# Flux attachment inferred from three resistance minima

## Data and premises

**Student:** I am given three magnetic fields and a Hall slope. From them I am to find the electron density, the number of flux quanta bound to each electron, the number of filled levels at each field, and three effective fields with their magnetic lengths. That is more unknowns than data.

**Lecturer:** The density is the one continuous unknown. The flux number and the level numbers are integers, and everything else follows from these. Here are the data, which are made up for the exercise and rounded as readings are. They stand for a dilute two-dimensional electron gas in GaAs whose density does not change with the field.

| Reading | Value | Standard error |
|---|---|---|
| First minimum of the longitudinal resistance, $B_1$ | 7.23 T | 0.01 T |
| Second minimum, $B_2$ | 7.59 T | 0.01 T |
| Third minimum, $B_3$ | 9.31 T | 0.01 T |
| Low-field Hall slope, $R_H$ | 12300 Ω/T | 200 Ω/T |

The four errors are independent, have zero mean and include the rounding. We call the common error of the fields $\sigma$ and that of the slope $\sigma_H$, and we carry standard errors through to first order.

**Student:** What may I assume about the electrons?

**Lecturer:** They have charge $-e$, with $e>0$, and move in a plane with uniform areal density $\rho$, in a perpendicular field $B>0$. At the three minima their spins are fully polarised. With the flux quantum $\phi_0=h/e$, a Landau level holds $B/\phi_0$ states per unit area, so the filling factor is

$$\nu=\frac{b}{B},\qquad b\equiv\rho\phi_0 .$$

The field $b$ is the density expressed in tesla. At low field the magnitude of the Hall resistance is $R_HB$, with the classical slope $R_H=1/(\rho e)$. Two more premises enter in the derivation of the positions of the minima.

## From the parameters to the fields

**Student:** Start with the flux. Nothing in the Hamiltonian binds flux to an electron.

**Lecturer:** It comes from a change of variables. The Hamiltonian is

$$H=\sum_j\frac{\left(-i\hbar\nabla_j+e\mathbf A(\mathbf r_j)\right)^2}{2M}+V ,$$

where $M$ is the band mass, $\nabla\times\mathbf A=B\hat{\mathbf z}$, and the interaction $V$ depends on the positions. Let $\theta_{jk}$ be the polar angle of $\mathbf r_j-\mathbf r_k$, counted anticlockwise. For a positive integer $p$, write the wave function as

$$\Psi=\exp\Big(-2ip\sum_{j<k}\theta_{jk}\Big)\,\Phi .$$

Exchanging two electrons changes the sum of angles by an odd multiple of $\pi$. Since $2p$ is even, the prefactor is unchanged, and $\Phi$ is antisymmetric like $\Psi$. The particles that $\Phi$ describes are the composite fermions. When the gradient acts on the prefactor it adds a term to the momentum, so that in the equation for $\Phi$ the potential $\mathbf A$ is replaced by $\mathbf A-\mathbf a_j$, with

$$\mathbf a_j=\frac{2p\,\phi_0}{2\pi}\sum_{k\ne j}\nabla_j\theta_{jk}.$$

The angle $\theta_{jk}$ grows by $2\pi$ when particle $j$ goes once round particle $k$. Each particle therefore sees a flux $2p\phi_0$ on every other one, directed against $B$.

**Student:** But you have merely multiplied by a phase. That cannot change an energy, and $\mathbf a_j$ has no curl between the particles. Where is the weaker field?

**Lecturer:** It comes from the first of the two premises, the mean-field premise: we replace the point fluxes by their uniform average, and the interaction by a constant. A unit area contains $\rho$ particles, so the composite fermions move freely in the effective field

$$B^*=B-2p\rho\phi_0=B-2pb. \tag{1}$$

Their Landau levels are called Λ levels. Each holds $|B^*|/\phi_0$ states per unit area, so their filling factor is $\nu^*=b/|B^*|$. Dividing (1) by $b$ gives

$$\frac1\nu=2p\pm\frac1{\nu^*}. \tag{2}$$

The upper sign holds when $B^*$ is parallel to $B$. The lower sign holds when it is antiparallel, which is reverse flux attachment.

The second premise is that each resistance minimum lies at a field where a whole number $n$ of Λ levels is filled, so that the mean-field spectrum has a gap above the occupied states. Put $\nu^*=n$ in (2), and define the magnetic lengths $\ell=\sqrt{\hbar/(eB)}$ and $\ell^*=\sqrt{\hbar/(e|B^*|)}$. Then

$$\nu=\frac{n}{2pn\pm1},\qquad |B^*|=\frac bn=\frac{B}{2pn\pm1},\qquad \ell^*=\ell\sqrt{2pn\pm1}. \tag{3}$$

These fillings are the Jain sequences.

**Student:** With the lower sign you have subtracted more field than there was. Does that not make the number of states negative?

**Lecturer:** The sign of $B^*$ sets the sense of the cyclotron motion, while the number of states depends on its magnitude. We can put the sign into an index $m=\pm n$. With $x=1/\nu$, the model for the minima is then

$$B=bx,\qquad x=2p+\frac1m,\qquad B^*=\frac bm. \tag{4}$$

Neither the band mass nor the strength of the interaction appears in (4), because it comes from counting states. We therefore need no material constant of GaAs, and we cannot infer one from these positions.

## The direct inversion

**Student:** Then I have solved it already, and the model fails. The Hall slope gives $b_H=h/(e^2R_H)$ = 2.099 T, with an error of 0.034 T. That gives $x_i=B_i/b_H$ for each minimum. For $n\ge2$, equation (4) puts $x$ within $1/2$ of $2p$, so I take for $2p$ the nearest even integer. It is 4 in all three cases. Then $m=1/(x-4)$ comes out as -1.80, -2.61 and 2.29. Those are not integers.

**Lecturer:** They need error bars before they can contradict anything. Since $x=BR_He^2/h$ is a product, its relative error is

$$\varepsilon=\sqrt{\left(\frac{\sigma}{B}\right)^2+\left(\frac{\sigma_H}{R_H}\right)^2}.$$

Differentiating $m=1/(x-2p)$ gives $\delta m=-m^2\,\delta x$, and so

$$\sigma_m=m^2x\,\varepsilon,\qquad \frac{\sigma_m}{|m|}=\frac{B}{|B^*|}\,\varepsilon. \tag{5}$$

Your numbers become:

| Minimum | $x$ from the Hall slope | $m$ | $\sigma_m$ |
|---|---|---|---|
| 1 | 3.445 | -1.80 | 0.18 |
| 2 | 3.617 | -2.61 | 0.40 |
| 3 | 4.436 | 2.29 | 0.38 |

Each index is within two standard errors of an integer.

**Student:** The slope is good to 1.6 per cent. How does that turn into 15 per cent in the second index?

**Lecturer:** The effective field is a difference of two larger fields, and it inherits their absolute errors. By (3), the amplification factor in (5) at a Jain state is

$$\frac{B}{|B^*|}=2pn\pm1=\left(\frac{\ell^*}{\ell}\right)^2 .$$

It grows with both the flux number and the level number. Here the second index is within two standard errors of both $-2$ and $-3$, so this calculation does not decide between them.

## Fixing the integers

**Student:** Then rounding would be a guess. What decides?

**Lecturer:** We work with $x$ itself and adopt a rule: every reading may be off by up to three standard errors. Products and ratios of readings then have ranges that follow from the end points, with no linearisation.

List first what the model allows. A state with $n=1$ has odd $x$, and its position cannot distinguish $2p+1$ from $2(p+1)-1$. For $x$ strictly between 3 and 5 there is no such ambiguity, since $2p=2$ gives $x\le3$ and $2p\ge6$ gives $x\ge5$. The allowed values in that interval all have $2p=4$. In increasing order they are

$$\frac72,\ \frac{11}3,\ \frac{15}4,\ \dots\quad\text{below 4},\qquad \dots,\ \frac{17}4,\ \frac{13}3,\ \frac92\quad\text{above 4}.$$

For the first minimum, the end points $(B_1\pm3\sigma)(R_H\pm3\sigma_H)e^2/h$, with equal signs, confine $x_1$ between 3.263 and 3.628. This range lies above 3 and below $11/3$, and it contains $7/2$. Hence $x_1=7/2$.

**Student:** The other two have the same uncertain Hall slope in them, and the allowed values crowd together towards 4.

**Lecturer:** We no longer need the slope. All three minima share one density, so

$$x_i=x_1\frac{B_i}{B_1},$$

and the end points are $\tfrac72(B_i\pm3\sigma)/(B_1\mp3\sigma)$. They put $x_2$ between 3.645 and 3.704, a range that contains $11/3$ and excludes its neighbours $7/2$ and $15/4$. They put $x_3$ between 4.474 and 4.540, a range that contains $9/2$ and excludes $13/3$ and 5. The integers are thus fixed:

| Minimum | $\nu$ | $2p$ | $n$ | $m$ | Direction of $B^*$ |
|---|---|---|---|---|---|
| 1 | $2/7$ | 4 | 2 | $-2$ | antiparallel to $B$ |
| 2 | $3/11$ | 4 | 3 | $-3$ | antiparallel to $B$ |
| 3 | $2/9$ | 4 | 2 | $+2$ | parallel to $B$ |

Each electron carries four flux quanta. The first two minima lie on the low-field side of $\nu=1/4$, where $B^*$ vanishes, and the third lies on the high-field side.

## Letting the flux number float

**Student:** You put an even flux number in and got an even flux number out. I want to see how closely the fields demand it.

**Lecturer:** Then keep the three indexes, replace $2p$ by a real number $q$, and fit both $q$ and $b$. This is a test of consistency, conditional on the indexes. With $u_i=1/m_i$, which takes the values $-1/2$, $-1/3$ and $1/2$, equation (4) is the straight line $B_i=b(q+u_i)$. Let a bar denote the mean over the three points, and put $S=\sum_i(u_i-\bar u)^2$ = 0.574. Minimising $\sum_i[B_i-b(q+u_i)]^2$ gives the free-fit values

$$b_f=\frac1S\sum_i(u_i-\bar u)B_i,\qquad q_f=\frac{\bar B}{b_f}-\bar u. \tag{6}$$

The slope $b_f$ is a linear combination of independent readings, so its variance is $\sigma^2\sum_i(u_i-\bar u)^2/S^2=\sigma^2/S$. The mean $\bar B$ has variance $\sigma^2/3$. Their covariance is proportional to $\sum_i(u_i-\bar u)$, which is zero. Differentiating the second formula in (6) gives

$$\delta q_f=\frac{\delta\bar B-(q_f+\bar u)\,\delta b_f}{b_f},$$

and adding the two uncorrelated contributions in quadrature gives

$$\sigma_q=\frac{\sigma}{b_f}\sqrt{\frac13+\frac{(q_f+\bar u)^2}{S}}. \tag{7}$$

The results are $b_f$ = (2.075 ± 0.013) T and $q_f$ = 3.988 ± 0.025. The fitted flux number is within one standard error of 4.

**Student:** A fit returns a line whether or not the points lie on one. Three points and two parameters leave one check. What is it?

**Lecturer:** It is the combination

$$D=5B_1-6B_2+B_3 .$$

Its coefficients sum to zero, and $5u_1-6u_2+u_3=0$ as well, so $D$ vanishes on any straight line in $u$. Its standard error is $\sigma_D=\sigma\sqrt{5^2+6^2+1^2}$ = 0.079 T. The data give $D$ = -0.08 T, within two standard errors of zero. The minimised sum of squared residuals, in units of $\sigma^2$, equals $(D/\sigma_D)^2$ = 1.03, for one degree of freedom.

**Student:** Then here is a rival. Take the indexes $-3$, $-4$ and $+6$. Their reciprocals satisfy the same relation, so they fit a line just as well. With two flux quanta the minima would be $3/5$, $4/7$ and $6/13$.

**Lecturer:** They do fit equally well, because your reciprocals are $u_i'=u_i/2-1/12$, a linear function of mine. This shows that straightness does not fix the indexes. But substitute $u_i=2u_i'+1/6$ into the fitted line:

$$b_f(q_f+u_i)=2b_f\left(\frac{q_f}{2}+\frac1{12}+u_i'\right).$$

Your flux number is $q_f/2+1/12$ = 2.077, with the error $\sigma_q/2$ = 0.012. It misses 2 by 6.2 standard errors. Your density parameter is $2b_f$ = 4.15 T, against 2.10 T from the Hall slope. The rule of three standard errors rejects the rival on either count.

## The density

**Student:** I accept the integers. Is $b_f$ then my answer for the density?

**Lecturer:** Once we impose $2p=4$ we can do better. The $x_i$ are now known numbers, and $B_i=bx_i$ is a line through the origin. Put $X=\sum_ix_i^2$ = 45.94. Minimising $\sum_i(B_i-bx_i)^2$ gives

$$\hat b=\frac1X\sum_ix_iB_i,\qquad \sigma_b=\frac{\sigma}{\sqrt X}. \tag{8}$$

The result is $\hat b$ = (2.0684 ± 0.0015) T. The density is $\rho=\hat b/\phi_0$ = 5.001 × 10¹⁰ cm⁻², with a standard error of 3.6 × 10⁷ cm⁻². The effective field vanishes at $4\hat b$ = (8.273 ± 0.006) T.

The Hall slope served to choose the integers and does not enter (8). It gives the density 5.07 × 10¹⁰ cm⁻², with an error of 8.3 × 10⁸ cm⁻², and agrees with the fit within that error.

Does one density account for all three minima? Plotted against $u=1/m$, the readings follow the line $B=\hat b\,(4+u)$ with $\hat b$ = 2.0684 T, two of them below the field at which $B^*$ vanishes and one above it. The other two lines keep $2p=4$ but use $b_H$ raised and lowered by its standard error of 0.034 T, and the fit runs just inside the lower edge of the much wider range that the Hall slope allows.

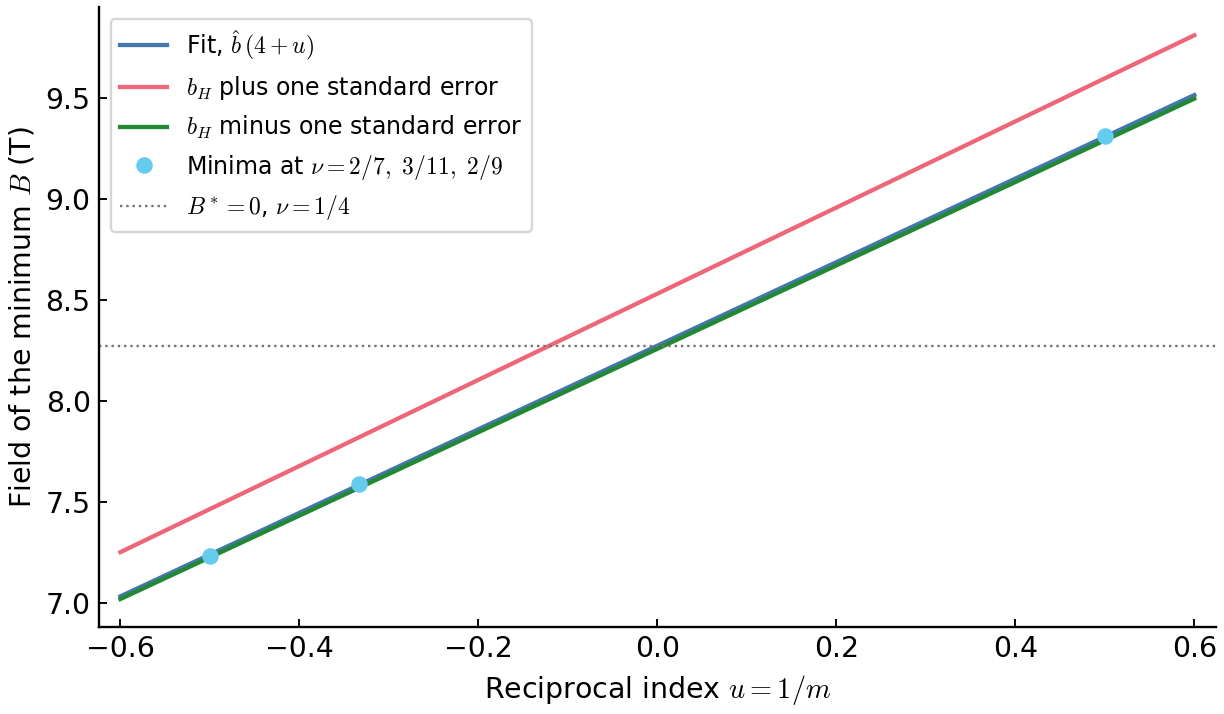

**Student:** The same three readings now give an error smaller by a factor of 8.9. Where did the extra information come from?

**Lecturer:** From the premise that the flux number is an even integer. The free fit takes $b$ from the differences between the fields, with the lever arm $\sqrt S$. The constrained fit takes it from their distances to zero field, with the lever arm $\sqrt X$. The ratio of the errors is $\sqrt{X/S}$, and the smaller error is valid under that premise.

## Effective fields and lengths

**Student:** For the effective fields I use (1), $B_i^*=B_i-4\hat b$, and add the errors $\sigma$ and $4\sigma_b$ in quadrature.

**Lecturer:** That would treat $B_i$ and $\hat b$ as independent, but $\hat b$ contains $B_i$. By (8) their covariance is $\sigma^2x_i/X$. Including it gives

$$\operatorname{Var}(B_i^*)=\sigma^2\left(1+\frac{16}{X}-\frac{8x_i}{X}\right). \tag{9}$$

Every $x_i$ exceeds 2, so this variance is below $\sigma^2$: a reading that is too high also raises the field subtracted from it. Compare these effective fields with the fitted ones, $\hat b/m_i$, whose errors are $\sigma_b/n_i$. The lengths in the table are calculated from the fitted fields.

| $\nu$ | $B_i-4\hat b$ (T) | $\hat b/m_i$ (T) | $\ell$ (nm) | $\ell^*$ (nm) | $\ell^*/\ell$ |
|---|---|---|---|---|---|
| $2/7$ | -1.043 ± 0.009 | -1.0342 | 9.54 | 25.23 | $\sqrt7$ |
| $3/11$ | -0.683 ± 0.008 | -0.6895 | 9.32 | 30.90 | $\sqrt{11}$ |
| $2/9$ | 1.037 ± 0.008 | 1.0342 | 8.41 | 25.23 | $3$ |

The two columns of effective fields differ by the residuals $B_i-\hat bx_i$, each of which is smaller than $\sigma$ in magnitude.

**Student:** The first and third rows have different applied fields and different $\ell$, but the same $\ell^*$. Is that a slip?

**Lecturer:** It follows from (3). Inserting $|B^*|=\rho\phi_0/n$ into the definition of $\ell^*$ gives

$$\ell^*=\sqrt{\frac{n}{2\pi\rho}} .$$

At fixed density the effective length depends on $n$ and not on the sign of $B^*$. The states $2/7$ and $2/9$ both fill two Λ levels, in effective fields of equal size and opposite direction. All the lengths in the table scale as $\hat b^{-1/2}$, so they share the relative error $\sigma_b/(2\hat b)$ = 0.036 per cent. The amplification in (5) is absent because $n$ is now a known integer.

## Errors common to all readings

**Student:** All of this treats the field errors as independent. A miscalibrated magnet would shift the three readings together.

**Lecturer:** Let each reading change from $B_i$ to $(1+g)B_i+B_0$, with a scale error $g$ and an offset $B_0$, and keep the indexes. The estimates $b_f$, $\bar B$ and $\hat b$ are linear in the readings, so (6) and (8) give

$$b_f\to(1+g)b_f,\qquad q_f\to q_f+\frac{B_0}{(1+g)b_f},\qquad \hat b\to(1+g)\hat b+\frac{B_0}{X}\sum_ix_i .$$

The check becomes $(1+g)D$. Points on a straight line stay on one, so $D$ reveals neither error.

A scale error by itself leaves the flux number unchanged and passes in full into the density. A Hall slope taken with the same field scale does not expose it, since that slope is divided by $1+g$ and $b_H$ is multiplied by the same factor as $\hat b$.

Take the assumed values $g$ = 0.005 and $B_0$ = 0.02 T. The flux number moves by 0.0096, less than its standard error. The density moves by 0.50 per cent through the scale and by 0.25 per cent through the offset. Each shift exceeds its statistical error of 0.071 per cent, so the error in (8) describes the density on the condition that the field is calibrated.

**Student:** Then give me a consequence that was not used in the fit.

**Lecturer:** Three filled Λ levels with $B^*$ parallel to $B$ have $m=+3$ and $\nu=3/13$. A minimum belonging to that state must lie at $13\hat b/3$ = 8.963 T, with an error of $13\sigma_b/3$ = 0.006 T. A new, independent reading with error $\sigma$ would differ from this prediction with a standard error of $\sqrt{\sigma^2+(13\sigma_b/3)^2}$ = 0.012 T. A scale error multiplies the prediction and the new reading alike. The comparison therefore tests relation (4) at one fixed density, independently of that scale.